# Solution key: cell boundary values from a spectral series

**Question.** An electron moves outside a spherical ion core of net charge $Z$. Show that the logarithmic derivative of its radial function at the boundary of an atomic cell follows from the quantum defects of the ion's spectral series. Find the form at zero energy, and evaluate the boundary value for a model d series near a resonance.

## 1. Premises and conventions

Rydberg atomic units are used: lengths in Bohr radii, energies in Ry, $\hbar^2/2m_e=1$, $e^2=2$. The radial function is $R_l=u/r$. The quantity sought is

$$D_l(r_s,E)=\left.\frac{r}{R_l}\frac{dR_l}{dr}\right|_{r_s}=r_s\frac{u'(r_s)}{u(r_s)}-1 .$$

The premises are as follows.

- (a) The potential is real, spherical and independent of energy. Beyond a core radius $r_c$ it equals $-2Z/r$.
- (b) The cell is a sphere of radius $r_s>r_c$, and inside it the potential is that of the free ion.
- (c) The solution $u(r,E)$ that is regular at the origin, with a normalization there independent of $E$, is real. At each fixed $r$, $u$ and $u'$ are analytic in $E$.
- (d) The energy lies in $-Z^2/l^2<E<0$, or simply $E<0$ when $l=0$. Zero energy is reached as a limit.

Put $\rho=Zr$ and $E=-Z^2/\nu^2$ with $\nu>0$. Premise (d) then means $\nu>l$. Outside the core

$$\frac{d^2u}{d\rho^2}+\left[-\frac1{\nu^2}+\frac2\rho-\frac{l(l+1)}{\rho^2}\right]u=0. \tag{1}$$

From here to the end of section 5 a prime means $d/d\rho$, and $\mathcal W(a,b)=ab'-a'b$. Equation (1) has no first-derivative term, so the Wronskian of two of its solutions is constant.

## 2. The regular and the decaying Coulomb function

Let $z=2\rho/\nu$, and let $M$ and $U$ be Kummer's and Tricomi's confluent hypergeometric functions. The solution of (1) that is regular when continued to $\rho=0$ is taken as

$$f=\frac{2^{l+1/2}}{(2l+1)!}\,\rho^{l+1}e^{-\rho/\nu}M(l+1-\nu,\,2l+2,\,z). \tag{2}$$

The solution that decays at infinity is

$$w=e^{-z/2}z^{l+1}U(l+1-\nu,\,2l+2,\,z), \tag{3}$$

because $U(a,b,z)\sim z^{-a}$ gives $w\sim z^{\nu}e^{-z/2}$.

**Wronskian of the two.** For $\rho\to0$ the leading terms are

$$f\to\frac{2^{l+1/2}}{(2l+1)!}\rho^{l+1},\qquad w\to\frac{(2l)!}{\Gamma(l+1-\nu)}\left(\frac{\nu}{2\rho}\right)^{l}.$$

The product of powers $\rho^{l+1}$ and $\rho^{-l}$ has Wronskian $-(2l+1)$, hence

$$\mathcal W(f,w)=-\frac{\sqrt2\,\nu^l}{\Gamma(l+1-\nu)}. \tag{4}$$

It vanishes in the range $\nu>l$ when $\nu$ is an integer $n\ge l+1$, and at no other point of that range.

**Proportionality at integers.** For $\nu=n\ge l+1$ set $k=n-l-1$. The identity $U(-k,b,z)=(-1)^k(b)_kM(-k,b,z)$ with $(2l+2)_k=(n+l)!/(2l+1)!$ gives

$$w=(-1)^{n-l-1}\frac{\sqrt2\,(n+l)!}{n^{l+1}}\,f .$$

This equals $N(n)\,f\cos\pi n$ if we define, for every $\nu>l$,

$$N(\nu)=(-1)^{l+1}\frac{\sqrt2\,\Gamma(\nu+l+1)}{\nu^{l+1}}. \tag{5}$$

## 3. The second function $g$

Define

$$g=\frac{w/N-f\cos\pi\nu}{\sin\pi\nu}. \tag{6}$$

The numerator is analytic in $\nu$ for $\nu>l$, since $N$ has no zero there. By (5) it vanishes at each integer $n\ge l+1$, where the denominator has a simple zero. The singularities are therefore removable, and $g$ is analytic in $\nu$, hence in $E$, throughout the range of premise (d).

From (4), (6) and the reflection formula $1/\Gamma(l+1-\nu)=(-1)^l\,\Gamma(\nu-l)\sin(\pi\nu)/\pi$,

$$\mathcal W(f,g)=\frac{\mathcal W(f,w)}{N\sin\pi\nu}=\frac{\nu^{2l+1}\,\Gamma(\nu-l)}{\pi\,\Gamma(\nu+l+1)}=\frac1{\pi A},\qquad A=\prod_{p=1}^{l}\left(1-\frac{p^2}{\nu^2}\right). \tag{7}$$

For $l=0$ the empty product is 1. For $\nu>l$ every factor is positive, so $f$ and $g$ are independent.

## 4. The quantum defect and the levels

Since $f$ and $g$ span the solutions of (1), the regular solution of the full problem has the exterior form

$$u=B\,[\,f\cos\pi\mu_l-g\sin\pi\mu_l\,],\qquad r>r_c, \tag{8}$$

with real $B\neq0$. Taking Wronskians with $f$ and with $g$,

$$\mathcal W(u,g)=B\cos\pi\mu_l\;\mathcal W(f,g),\qquad \mathcal W(u,f)=B\sin\pi\mu_l\;\mathcal W(f,g).$$

Both left-hand sides are analytic in $E$, and they cannot vanish together. The direction $(\cos\pi\mu_l,\sin\pi\mu_l)$ therefore turns smoothly with energy, and $\mu_l(E)$ can be followed as a smooth branch. Adding an integer to $\mu_l$ changes at most the sign of $u$, so it leaves $D_l$ unchanged.

**Bound states.** Insert (6) in (8) for non-integer $\nu$:

$$u=\frac{B}{\sin\pi\nu}\left[f\sin\pi(\nu+\mu_l)-\frac wN\sin\pi\mu_l\right]. \tag{9}$$

Here $\mathcal W(f,w)\ne0$, so $f$ does not decay: two decaying solutions would have zero Wronskian at infinity. Hence $u$ is bound if and only if $\sin\pi(\nu+\mu_l)=0$.

If $\nu$ is an integer above $l$, then $f$ is proportional to $w$ and decays, while $g$ does not decay by (7). Now $u$ is bound if and only if $\sin\pi\mu_l=0$, which is again the condition that $\nu+\mu_l$ be an integer. In both cases $\nu=n-\mu_l$, and

$$E_n=-\frac{Z^2}{[\,n-\mu_l(E_n)\,]^2}. \tag{10}$$

Each measured level thus fixes $\mu_l$ at its own energy, modulo an integer.

## 5. The boundary value

Divide the derivative of (8) by (8). The constant $B$ cancels, and with $\rho_s=Zr_s$

$$\boxed{\,D_l(r_s,E)=\rho_s\,\frac{f'\cos\pi\mu_l-g'\sin\pi\mu_l}{f\cos\pi\mu_l-g\sin\pi\mu_l}-1\,} \tag{11}$$

with all functions taken at $\rho_s$. The functions $f$ and $g$ contain no property of the core beyond $Z$. The core enters through $\mu_l(E)$ alone, which (10) supplies at the levels. Between the levels an interpolation of the smooth function $\mu_l(E)$ has to be adopted as a further premise. With it, the core potential itself is not needed.

## 6. Zero energy

The Coulomb tail produces infinitely many levels accumulating at $E=0$. At a level, $u$ is proportional to $w$. For $a\to-\infty$ at fixed $b\ge1$ and bounded positive $z$, Tricomi's function has the Bessel form

$$U(a,b,z)\simeq\Gamma\!\left(\tfrac b2-a+\tfrac12\right)e^{z/2}z^{(1-b)/2}\left[\cos(\pi a)J_{b-1}(x)-\sin(\pi a)Y_{b-1}(x)\right],$$

where $x=\sqrt{2z(b-2a)}$. With $a=l+1-\nu$ and $b=2l+2$ one has $b-2a=2\nu$, so $x=\sqrt{8\rho}=\sqrt{8Zr}$. Also $\cos\pi a=(-1)^{l+1}\cos\pi\nu$ and $\sin\pi a=(-1)^{l}\sin\pi\nu$. Dividing $w$ by (5), and using $\Gamma(\nu+\tfrac12)\,\nu^{l+1/2}/\Gamma(\nu+l+1)\to1$, gives

$$\frac wN=\sqrt\rho\,\left[J_{2l+1}(x)\cos\pi\nu+Y_{2l+1}(x)\sin\pi\nu\right]+o(1).$$

At the level $\nu=n-\mu_n$, where $\mu_n=\mu_l(E_n)$, this becomes

$$(-1)^n\frac wN=\sqrt\rho\,\left[J_{2l+1}(x)\cos\pi\mu_n-Y_{2l+1}(x)\sin\pi\mu_n\right]+o(1).$$

As $n\to\infty$, $u(r,E_n)\to u(r,0)$ by premise (c). Any limit point of $(\cos\pi\mu_n,\sin\pi\mu_n)$ must therefore reproduce $u(r,0)$ up to a factor. Because $J_{2l+1}$ and $Y_{2l+1}$ are independent, this limit point is unique up to a common sign. So $\mu_n$ converges modulo 1 to a value $\mu_l(0)$, and

$$u(r,0)\propto r^{1/2}\left[J_{2l+1}(x)\cos\pi\mu_l(0)-Y_{2l+1}(x)\sin\pi\mu_l(0)\right],\qquad x=\sqrt{8Zr}. \tag{12}$$

Write $C_p=J_p\cos\pi\mu_l(0)-Y_p\sin\pi\mu_l(0)$. Since $r\,dx/dr=x/2$ and $dC_p/dx=C_{p-1}-(p/x)C_p$,

$$D_l(r_s,0)=-(l+1)+\frac{x_s}{2}\,\frac{C_{2l}(x_s)}{C_{2l+1}(x_s)},\qquad x_s=\sqrt{8Zr_s}. \tag{13}$$

## 7. Numerical illustration: a model caesium d channel

Take a model of the caesium d channel with $Z=1$ and $l=2$. Its level energies and cell radius are assumed parameters, so the result belongs to the model and not to the metal. The assumed binding energies of the levels labelled $n=5,6,7$ are 2.11 eV, 1.104 eV and 0.673 eV. The levels are assumed to lie on one smooth branch of $\mu_2(E)$. The assumed cell radius is 5.6 Bohr radii, and it is assumed to exceed $r_c$.

**Quantum defects.** Equation (10) gives $\nu_n=\sqrt{\mathrm{Ry}/|E_n|}$ and $\mu_n=n-\nu_n$:

| $n$ | $\nu_n$ | $\mu_n$ |
|---|---|---|
| 5 | 2.5393 | 2.4607 |
| 6 | 3.5106 | 2.4894 |
| 7 | 4.4963 | 2.5037 |

Call an energy with $\mu_2$ equal to half an odd integer a resonance of the channel. There $\cos\pi\mu_2=0$, and $u$ is proportional to $g$. The table shows that $\mu_2$ crosses $5/2$ between the levels 6 and 7.

**Interpolation.** Evaluate the boundary value at the chosen energy $E=-|E|$ with $|E|=$ 1.8 eV, which lies between levels 5 and 6. The adopted interpolation is the quadratic through the three points,

$$\mu_2(E)=\sum_{j}\mu_j\prod_{k\ne j}\frac{E-E_k}{E_j-E_k}.$$

It gives $\mu_2=$ 2.4689, while $\nu=$ 2.7493. Thus $\cos\pi\mu_2=$ 0.0977 and $\sin\pi\mu_2=$ 0.995.

**Coulomb functions.** Here $2<\nu<3$, so $a=3-\nu$ is positive and $U$ has the integral form

$$U(a,6,z)=\frac{Q_0}{\Gamma(a)},\qquad Q_j=\int_0^\infty t^{\,j}\,e^{-zt}\,t^{a-1}(1+t)^{2+\nu}\,dt .$$

The substitution $t=s^{1/a}$ turns $t^{a-1}dt$ into $ds/a$ and removes the endpoint singularity. Differentiating (2) and (3) gives

$$\frac{f'}{f}=\frac2\nu\left[\frac3z-\frac12+\frac a6\,\frac{M(a+1,7,z)}{M(a,6,z)}\right],\qquad \frac{w'}{w}=\frac2\nu\left[\frac3z-\frac12-\frac{Q_1}{Q_0}\right].$$

With $z=2r_s/\nu=$ 4.074, and with $g$ and $g'$ from (6), the values at the boundary are

| function | value | derivative |
|---|---|---|
| $f$ | 1.370 | 0.3174 |
| $g$ | −1.217 | 0.2867 |

**Result.** Equation (11) yields

$D_2(r_s,E)=$ **−2.06**.

The negative sign means that $|R_2|$ decreases outward at the cell boundary.

The plot below shows $D_2(r_s,E)$ between levels 6 and 5 of the model, at the fixed cell radius $r_s=$ 5.6 Bohr radii and with the quadratic interpolation of $\mu_2(E)$. The boundary value stays negative over this interval and becomes more negative as $|E|$ decreases from level 5 to level 6. The marked lines cross at the result for $|E|=$ 1.8 eV.

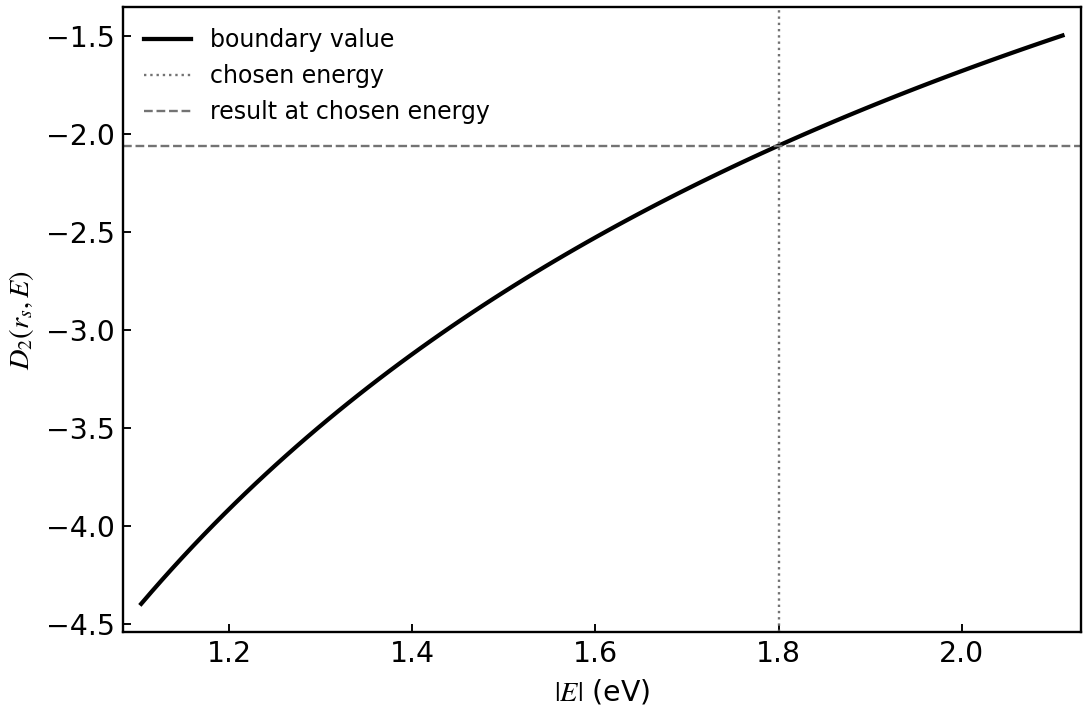

